\section*{Local MP2: how the pair energy responds to levels, couplings and domains}

\textbf{Question.} Two localised bond orbitals are correlated in small pair domains. How does $E_2$ change if (a) the virtual level rises, (b) an occupied coupling $f_{12}$ appears, with either sign, (c) the domains grow?

\subsection*{Equations}

Premises: closed-shell Hartree--Fock reference, real orbitals. Occupied orbitals $i,j,k$ are orthonormal and localised, with Fock matrix $f$. Virtual functions $a,b$ are orthogonal to them, linearly independent, with overlap $S$ and Fock matrix $F$. Amplitudes obey $T^{ij}_{ab}=T^{ji}_{ba}$ and vanish unless $a,b\in[ij]=[ji]$. With $K^{ij}_{ab}=(ia|jb)$, the spin-summed Hylleraas functional is
\begin{equation}
E_2[T]=\sum_{ij}\mathrm{tr}\big[(2T^{ij}-T^{ji})(K^{ji}+R^{ji})\big],
\end{equation}
\begin{equation}
R^{ij}=K^{ij}+FT^{ij}S+ST^{ij}F-\sum_k S\,(f_{ik}T^{kj}+f_{kj}T^{ik})\,S .
\end{equation}
$F$, $S$ and $f$ are symmetric, so the part quadratic in $T$ is a symmetric form, and
\begin{equation}
\delta E_2=2\sum_{ij}\mathrm{tr}\big[\delta T^{ij}(2R^{ji}-R^{ij})\big].
\end{equation}
Stationarity gives $2R^{ij}_{ab}-R^{ij}_{ba}=0$ in $[ij]$. The same equation with $a,b$ exchanged then forces
\begin{equation}
R^{ij}_{ab}=0,\qquad a,b\in[ij].
\end{equation}
The $R$ term drops out of the functional:
\begin{equation}
E_2=\sum_{ij}\sum_{ab}(2T^{ij}_{ab}-T^{ij}_{ba})K^{ij}_{ab}.
\end{equation}
Because $E_2[T]$ is stationary, the first-order response to a parameter is its explicit derivative at fixed $T$.

\subsection*{Model}

Take a model of the two Si--H bonds of dichlorosilane: orbitals 1 and 2, all other occupied orbitals frozen, one virtual function per bond, $u$ and $v$. Exchanging $1\leftrightarrow2$, $u\leftrightarrow v$ is a symmetry. All parameters are assumed:
\begin{itemize}
\item $S_{uu}=S_{vv}=1$, $S_{uv}=s=0.2$, $F=\varepsilon_vS$, $f_{11}=f_{22}=\varepsilon_o$, $\Delta=\varepsilon_v-\varepsilon_o=15$ eV;
\item $K^{11}_{uu}=A=1.6$ eV, $K^{11}_{uv}=m=0.25$ eV, $K^{11}_{vv}=n=0.3$ eV;
\item $K^{12}_{uu}=K^{12}_{vv}=k=0.2$ eV, $K^{12}_{uv}=0.3$ eV, $K^{12}_{vu}=0.1$ eV.
\end{itemize}
Domains: $[11]=\{u\}$, $[22]=\{v\}$, $[12]=\{u,v\}$. Write $f_{12}=\beta$; the baseline has $\beta=0$.

Let $t=T^{11}_{uu}=T^{22}_{vv}$ and $Y=ST^{12}S$. Then
\begin{equation}
A+2\Delta t-2\beta Y_{uu}=0,\qquad K^{12}+2\Delta Y-\beta tS^2=0 .
\end{equation}
Since $(S^2)_{uu}=1+s^2$, eliminating $Y$ gives
\begin{equation}
t=-\frac{A\Delta+\beta k}{2\Delta^2-\beta^2(1+s^2)},
\end{equation}
\begin{equation}
E_2(\beta)=-\frac{2(A\Delta+\beta k)^2}{\Delta\,[2\Delta^2-\beta^2(1+s^2)]}-\frac{W}{\Delta},
\end{equation}
with $W=\mathrm{tr}[(2C-C^{T})K^{21}]$ and $C=S^{-1}K^{12}S^{-1}$. Baseline: $E_2=-(A^2+W)/\Delta=-182$ meV.

\subsection*{Reasoning first}

\textbf{(a) Virtual level up by $\delta=1$ eV} ($F\to F+\delta S$). At $\beta=0$ the quadratic part of the functional is positive and proportional to $\Delta$. At the stationary point it equals $-E_2$. Hence
\begin{equation}
\frac{\partial E_2}{\partial\Delta}=-\frac{E_2}{\Delta}>0 :
\end{equation}
correlation weakens. Estimate: $-E_2\delta/\Delta$.

\textbf{(b) Coupling $\beta=\pm1$ eV.} The terms in $\beta$ sum to $-8\beta tY_{uu}$. At the baseline $t=-A/2\Delta$ and $Y_{uu}=-k/2\Delta$, so
\begin{equation}
\left.\frac{\partial E_2}{\partial\beta}\right|_0=-\frac{2Ak}{\Delta^2}.
\end{equation}
The energy falls for $\beta k>0$ and rises for small $\beta k<0$. Reversing the sign of orbital 2 reverses both $\beta$ and $k$, so the product decides.

\textbf{(c) Domains $[11]$ and $[22]$ enlarged to $\{u,v\}$.} The quadratic form is positive, so a minimum over more amplitudes cannot lie higher. The driving force is the residual formerly ignored outside the domain:
\begin{equation}
R^{11}=\begin{pmatrix}0&\rho\\ \rho&\nu\end{pmatrix},\qquad \rho=m-As,\quad \nu=n-As^2 .
\end{equation}
Replacing $S^{-1}$ by the unit matrix in the response gives the estimate $-(2\rho^2+\nu^2)/\Delta$ for both pairs.

\subsection*{Then calculation}

(a) At $\beta=0$, $E_2\propto1/\Delta$, so the change is $-E_2\delta/(\Delta+\delta)$.

(b) Insert $\pm\beta$ in $E_2(\beta)$. The second-order term,
\begin{equation}
-\frac{\beta^2}{\Delta^3}\left[k^2+\tfrac12A^2(1+s^2)\right],
\end{equation}
is negative for either sign of $\beta$.

The first-order estimate $-2Ak\beta/\Delta^2$ is set against the full change $E_2(\beta)-E_2(0)$ as $\beta$ varies, with $\Delta=15$ eV, $A=1.6$ eV, $k=0.2$ eV and $s=0.2$ held fixed. The two touch at $\beta=0$, and elsewhere the full curve lies below the straight line. On the negative side the rise therefore stops near $\beta=-3.6$ eV, beyond which the energy falls again.

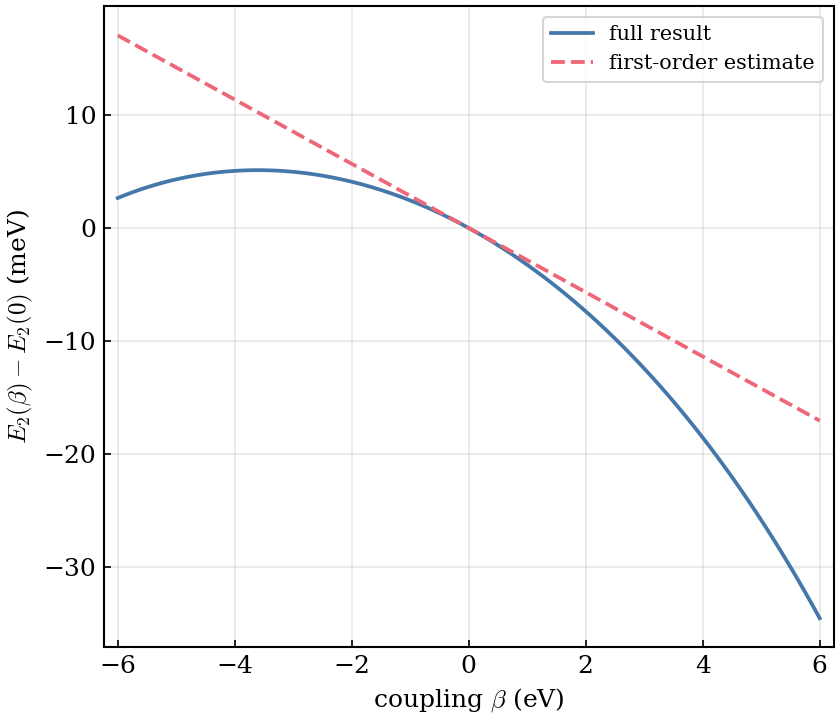

(c) Minimising over the added amplitudes, with the overlap retained, gives
\begin{equation}
\Delta E_2=-\frac{\mathrm{tr}[R^{11}S^{-1}R^{11}S^{-1}]}{\Delta}
=-\frac{2(1+s^2)\rho^2-4s\rho\nu+\nu^2}{\Delta(1-s^2)^2}.
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Change & Estimate (meV) & Calculated (meV)\\ \hline
virtual level $+1$ eV & $+12.1$ & $+11.4$\\
$\beta=+1$ eV & $-2.84$ & $-3.26$\\
$\beta=-1$ eV & $+2.84$ & $+2.44$\\
larger $[11]$, $[22]$ & $-4.37$ & $-5.72$
\end{tabular}
\end{center}

All four signs agree with the reasoning. For the two couplings, the calculated fall exceeds the calculated rise, as the negative second-order term requires. For the domains, restoring the overlap in the response increases the gain.